# Shrinking chamber offsets: a chain of problems

I write the etch rate of wafer $j$ in chamber $i$ as

$$y_{ij}=\mu+a_i+e_{ij},\qquad j=1,\dots,n_i .$$

Here $\mu$ is the mean rate of the population from which the chambers are drawn, $a_i$ is the offset of chamber $i$, and $e_{ij}$ collects wafer-to-wafer scatter and metrology error. My premises are:

- $a_i$ has mean 0 and variance $\sigma_A^2>0$;
- $e_{ij}$ has mean 0 and variance $\sigma_E^2>0$;
- all the $a_i$ and $e_{ij}$ are mutually uncorrelated;
- $\mu$, $\sigma_A^2$ and $\sigma_E^2$ are known.

Where a problem needs more than this, or drops a premise, I say so there. "Best" means smallest mean squared error, with the average taken over offsets and scatter together. For a single chamber I drop the index $i$ and write $n$ for its wafer count, $\bar y$ for its mean rate, $D=\bar y-\mu$ for its raw deviation and $v=\sigma_E^2/n$ for the scatter variance of its mean.

## Problem 1. What does a chamber mean know about the offset?

Find the mean and variance of $D$, and its covariance with $a$.

**Solution.** I average the model over the $n$ wafers:

$$D=a+\bar e,\qquad \bar e=\frac1n\sum_{j=1}^n e_j .$$

Both terms have mean 0, so $D$ has mean 0. The $e_j$ are uncorrelated, so their variances add:

$$\operatorname{Var}(\bar e)=\frac{1}{n^2}\,n\sigma_E^2=\frac{\sigma_E^2}{n}=v .$$

The offset is common to all $n$ wafers, and averaging leaves it untouched. Since $a$ and $\bar e$ are uncorrelated,

$$\operatorname{Var}(D)=\sigma_A^2+v,\qquad \operatorname{Cov}(a,D)=\sigma_A^2 .$$

So the raw deviations of chambers with equal $n$ spread more widely than the offsets themselves, by the variance $v$. If I took $D$ at face value as the offset, I would on average overstate the differences between chambers. The next problem finds the multiple of $D$ that predicts the offset with the smallest mean squared error.

## Problem 2. The best multiple of the deviation

Among all predictors $c+qD$ with constants $c$ and $q$, find the one with the smallest mean squared error, and find that error.

**Solution.** The error $a-c-qD$ has mean $-c$. Its mean square is the squared mean plus the variance, and with the moments from Problem 1 this is

$$Q(c,q)=c^2+\sigma_A^2-2q\sigma_A^2+q^2(\sigma_A^2+v).$$

I set

$$k=\frac{\sigma_A^2}{\sigma_A^2+v}=\frac{n\sigma_A^2}{n\sigma_A^2+\sigma_E^2}$$

and complete the square in $q$:

$$Q(c,q)=c^2+(\sigma_A^2+v)(q-k)^2+\sigma_A^2-\frac{\sigma_A^4}{\sigma_A^2+v}.$$

The first two terms are non-negative, and they vanish together at $c=0$, $q=k$ and nowhere else. The best predictor of this form is therefore

$$\boxed{\hat a=k\,(\bar y-\mu)}$$

and the remaining terms are its mean squared error:

$$\boxed{P=\frac{\sigma_A^2v}{\sigma_A^2+v}=\frac{\sigma_A^2\sigma_E^2}{n\sigma_A^2+\sigma_E^2}}$$

Because $0<k<1$, the predictor pulls the raw deviation towards zero. I call $k$ the shrinkage factor; a small $k$ means strong shrinkage.

The completed square also prices a wrong factor. If I use $q$ instead of $k$, the mean squared error rises by $(\sigma_A^2+v)(q-k)^2$. The price is quadratic in the mistake, so a small error in $k$ costs little to first order.

## Problem 3. Could the individual wafers do better?

So far I have used the wafers of one chamber through their mean. Now allow any constant plus any weighted sum of all readings from all chambers, with wafer counts $n_i$ that may differ. Show that $\hat a_i=k_i(\bar y_i-\mu)$ is still the best predictor of $a_i$, where $k_i$ is the factor of Problem 2 with $n=n_i$.

**Solution.** I first check that the error $a_i-\hat a_i$ is uncorrelated with every reading.

*A wafer from the same chamber.* The offset gives $\operatorname{Cov}(a_i,y_{ij})=\sigma_A^2$. The mean $\bar y_i$ contains the reading $y_{ij}$ with weight $1/n_i$, so

$$\operatorname{Cov}(\bar y_i,y_{ij})=\sigma_A^2+\frac{\sigma_E^2}{n_i}.$$

Hence

$$\operatorname{Cov}(a_i-\hat a_i,\,y_{ij})=\sigma_A^2-k_i\left(\sigma_A^2+\frac{\sigma_E^2}{n_i}\right)=0$$

by the definition of $k_i$.

*A wafer from another chamber.* It shares neither offset nor scatter with chamber $i$, so the covariance is zero at once.

Now let $g$ be any competing linear predictor. I split its error:

$$a_i-g=(a_i-\hat a_i)+(\hat a_i-g).$$

The second bracket is a constant plus a weighted sum of readings. The first has mean 0 and is uncorrelated with every reading, so the cross term averages to zero:

$$E(a_i-g)^2=E(a_i-\hat a_i)^2+E(\hat a_i-g)^2\ \ge\ E(a_i-\hat a_i)^2 .$$

No linear predictor beats $\hat a_i$. Two practical consequences follow under the stated premises. Wafers of the same chamber deserve equal weight, and once $\mu$ is known, the readings of the other chambers add nothing to a linear prediction of this one.

## Problem 4. How much is gained?

Compare $P$ with the errors of two simpler choices: ignoring the data ($\hat a=0$) and trusting them fully ($\hat a=D$). Express the effect of the known population as a number of wafers.

**Solution.** Ignoring the data gives the error $a$, with mean square $\sigma_A^2$. Trusting them fully gives the error $a-D=-\bar e$, with mean square $v$. From the first form of $P$,

$$\frac1P=\frac{1}{\sigma_A^2}+\frac{1}{v}=\frac{1}{\sigma_A^2}+\frac{n}{\sigma_E^2}.$$

Both terms are positive, so $1/P$ exceeds each of them, and

$$P<\sigma_A^2,\qquad P<\frac{\sigma_E^2}{n}.$$

The sum of the two terms is at most twice the larger one, which bounds the gain from the other side:

$$\tfrac12\min(\sigma_A^2,v)\le P<\min(\sigma_A^2,v).$$

Shrinkage can thus at most halve the mean squared error of the better simple choice. It reaches the half when $\sigma_A^2=v$, that is, when $k=\tfrac12$.

For the wafer count I define $n_0=\sigma_E^2/\sigma_A^2$. Dividing numerator and denominator by $\sigma_A^2$ gives

$$k=\frac{n}{n+n_0},\qquad P=\frac{\sigma_E^2}{n+n_0}.$$

The error is that of a plain mean over $n+n_0$ wafers. Knowing the population is worth $n_0$ extra wafers per chamber, and the prediction itself is what I would get if those extra wafers had all read $\mu$.

## Problem 5. Is a linear rule enough?

Suppose first that all offsets and scatter terms are independent and normal. Show that $\hat a$ is then best among all predictors, linear or not. Then show by an example that this can fail for offsets that are not normal.

**Solution.** For any predictor $g$ that is a function of the readings and has a finite mean square,

$$E(a-g)^2=E\big[\operatorname{Var}(a\mid y)\big]+E\big(E[a\mid y]-g\big)^2,$$

so the conditional mean $E[a\mid y]$ is the best choice. I compute it. With $d_j=y_j-\mu$, the joint density of offset and readings, as a function of $a$, is proportional to

$$\exp\left[-\frac{a^2}{2\sigma_A^2}-\frac{1}{2\sigma_E^2}\sum_j(d_j-a)^2\right],\qquad \sum_j(d_j-a)^2=\sum_j(d_j-D)^2+n(D-a)^2 .$$

The first sum on the right does not contain $a$. What remains is a normal density in $a$. Its inverse variance is $1/\sigma_A^2+n/\sigma_E^2=1/P$, and its mean is

$$P\,\frac{nD}{\sigma_E^2}=\frac{n\sigma_A^2}{n\sigma_A^2+\sigma_E^2}\,D=kD=\hat a .$$

Other chambers are independent of this one and do not enter. So under normality $\hat a$ is best among all predictors, and given the data the offset is normal with mean $\hat a$ and variance $P$, whatever the readings were.

For the counterexample I keep the scatter normal, but let the offset be $+s$ or $-s$ with probability $\tfrac12$ each, independent of the scatter. Then $\sigma_A^2=s^2$. The likelihoods of the two values have the ratio $\exp(2sD/v)$, so

$$E[a\mid y]=s\,\frac{e^{sD/v}-e^{-sD/v}}{e^{sD/v}+e^{-sD/v}}=s\tanh\frac{sD}{v}.$$

This is not linear in $D$. I take $v=s^2$, for which the linear rule has $P=s^2/2$. By symmetry I may average over the case $a=+s$ alone, where $sD/v=1+z$ with a standard normal $z$. The mean squared error of the conditional mean is then

$$s^2\,E\big[1-\tanh(1+z)\big]^2,$$

which evaluates to 0.450 $s^2$. That is below $s^2/2$. Without normality, then, the claim I can make for $\hat a$ in general is that of Problem 3: best among linear predictors.

## Problem 6. What if the overall mean is estimated?

Let $m$ chambers have $n$ wafers each, and replace the known $\mu$ by the average $\bar y_{\cdot\cdot}$ of the $m$ chamber means, keeping the same $k$. Find the mean squared error of $\tilde a_i=k(\bar y_i-\bar y_{\cdot\cdot})$ as a predictor of $a_i$.

**Solution.** I write the new error in terms of the old one:

$$a_i-\tilde a_i=(a_i-\hat a_i)+k(\bar y_{\cdot\cdot}-\mu).$$

By Problem 3 the first term is uncorrelated with every reading, and so with $\bar y_{\cdot\cdot}$. The chamber means are mutually uncorrelated with variance $\sigma_A^2+v$ each, so

$$E(a_i-\tilde a_i)^2=P+\frac{k^2(\sigma_A^2+v)}{m}=P+\frac{k\sigma_A^2}{m}.$$

The last step uses $k(\sigma_A^2+v)=\sigma_A^2$. At $m=1$ the predictor is identically zero and the formula returns $(1-k)\sigma_A^2+k\sigma_A^2=\sigma_A^2$, as it must.

The penalty falls as chambers are added, but not as wafers are added: with growing $n$, $k$ grows towards 1 and the penalty towards $\sigma_A^2/m$. This matters for the bounds of Problem 4. Since $P=kv$, the error stays below $v$ if and only if

$$\frac{k\sigma_A^2}{m}<(1-k)v .$$

With $k/(1-k)=\sigma_A^2/v$ this becomes

$$\frac{\sigma_A^2}{v}<\sqrt m .$$

So the statement that $P$ lies below both $\sigma_A^2$ and $\sigma_E^2/n$ belongs to deviations from the known $\mu$. It does not carry over unchanged to deviations from the average of the chambers at hand.

## Problem 7. Does every chamber benefit?

Return to known $\mu$, and let scatter and offsets be independent. Fix one chamber with true offset $a$. For which $a$ is $\hat a$ more accurate than the raw deviation $D$, on average over the scatter?

**Solution.** With $a$ fixed,

$$\hat a-a=k(a+\bar e)-a=-(1-k)a+k\bar e .$$

The first term is a bias towards zero and the second is scatter, so

$$R(a)=(1-k)^2a^2+k^2v .$$

The raw deviation has mean squared error $v$ at every $a$. The condition $R(a)<v$ reads

$$a^2<v\,\frac{1-k^2}{(1-k)^2}=v\,\frac{1+k}{1-k}=2\sigma_A^2+v .$$

Chambers with $|a|>\sqrt{2\sigma_A^2+v}$ are served worse by shrinkage. If the offsets are normal, the fraction of such chambers is

$$\operatorname{erfc}\sqrt{1+\frac{v}{2\sigma_A^2}}<\operatorname{erfc}(1),$$

which is less than 15.8 % for any $n$.

Averaging $R(a)$ over the population restores the earlier result:

$$(1-k)^2\sigma_A^2+k^2v=\frac{v^2\sigma_A^2+\sigma_A^4v}{(\sigma_A^2+v)^2}=\frac{\sigma_A^2v}{\sigma_A^2+v}=P .$$

The optimality of $\hat a$ is thus a statement about the population of chambers, not a promise to each of them.

## Problem 8. Four chambers of a cluster tool

A model cluster tool has four etch chambers. I assume a population mean rate of 4 nm/s, an offset standard deviation $\sigma_A$ of 0.06 nm/s and a wafer standard deviation $\sigma_E$ of 0.12 nm/s. Offsets and scatter are taken as independent and normal. The wafer counts and mean rates in the first table are given.

| Chamber | Wafers | Mean rate (nm/s) |
|---|---|---|
| 1 | 16 | 4.07 |
| 2 | 12 | 3.95 |
| 3 | 4 | 3.98 |
| 4 | 2 | 4.12 |

(a) Predict the four offsets and give their root-mean-square (rms) errors.

(b) Chamber 4 is to etch a depth of 200 nm in a timed step at constant rate. Compare the etch times set from the predicted offset, from the raw mean and from the population mean.

(c) How many wafers does a chamber need for an rms offset error of at most 0.025 nm/s?

**Solution.** (a) The population is worth $n_0=\sigma_E^2/\sigma_A^2=$ 4 wafers. With $k_i=n_i/(n_i+n_0)$ I get the following values; all columns after $k$ and the raw deviation are in nm/s.

| Chamber | Raw deviation | $k$ | Predicted offset | rms error $\sqrt{P}$ | rms error of raw deviation $\sqrt{v}$ |
|---|---|---|---|---|---|
| 1 | 0.070 | 0.800 | 0.0560 | 0.0268 | 0.0300 |
| 2 | -0.050 | 0.750 | -0.0375 | 0.0300 | 0.0346 |
| 3 | -0.020 | 0.500 | -0.0100 | 0.0424 | 0.0600 |
| 4 | 0.120 | 0.333 | 0.0400 | 0.0490 | 0.0849 |

The order of chambers 1 and 4 reverses. Chamber 4 has the larger raw deviation, but it rests on fewer wafers and is shrunk harder, so chamber 1 has the larger predicted offset. If I can inspect one chamber for running fast, the prediction sends me to chamber 1.

(b) For an etch time $t$ the depth, averaged over wafer scatter, is $(\mu+a)t$. Given the data, $a$ is normal with mean $\hat a$ and variance $P$ by Problem 5. The mean squared depth error for a target $d$ is therefore

$$E\big[((\mu+a)t-d)^2\mid y\big]=\big((\mu+\hat a)t-d\big)^2+t^2P .$$

The three times and their rms depth errors are:

| Rate used | Etch time (s) | rms depth error (nm) |
|---|---|---|
| predicted, $\mu+\hat a$ | 49.50 | 2.43 |
| raw mean, $\bar y$ | 48.54 | 4.55 |
| population mean, $\mu$ | 50.00 | 3.16 |

The time from the predicted offset has the smallest error of the three. The raw mean does worse here than making no correction: it shortens the step for a deviation that is, for the most part, expected to be scatter.

(c) The requirement $\sigma_E^2/(n+n_0)\le p^2$, with $p$ the permitted rms error, gives

$$n\ge\frac{\sigma_E^2}{p^2}-\frac{\sigma_E^2}{\sigma_A^2}.$$

The right-hand side is 19.04, so 20 wafers suffice and one fewer does not. The raw deviation would need $n\ge\sigma_E^2/p^2$, that is 24 wafers. The difference is the $n_0$ wafers that knowledge of the population supplies.

The wafer count $n$ is varied in the plot of the rms offset errors, with $\sigma_A=$ 0.06 nm/s and $\sigma_E=$ 0.12 nm/s held fixed. The error of the predicted offset stays below both that of the raw deviation and the level $\sigma_A$ of ignoring the data, and these two simple choices are equally good at $n=n_0$. The predicted offset also reaches the permitted error of 0.025 nm/s with fewer wafers than the raw deviation.

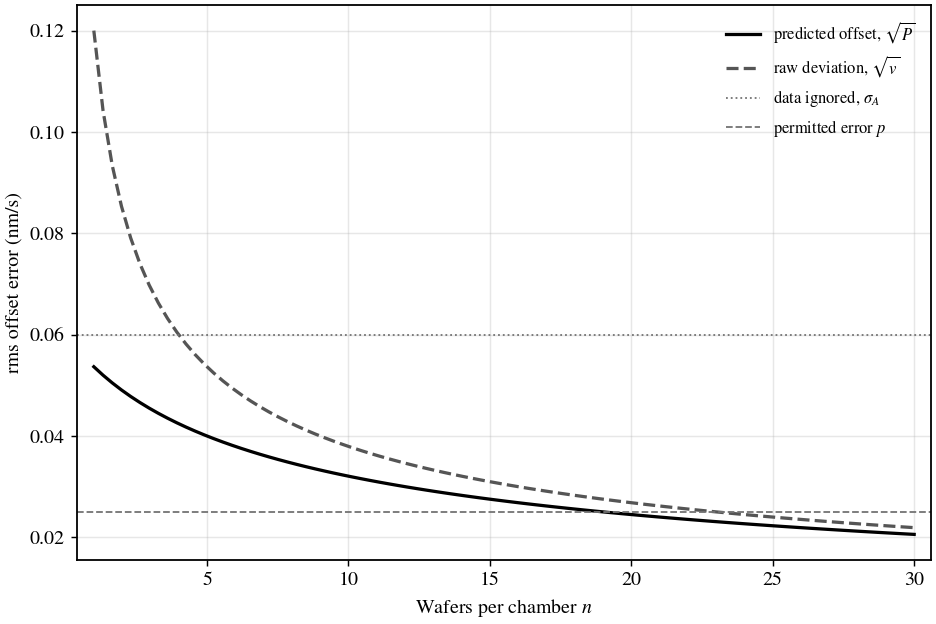

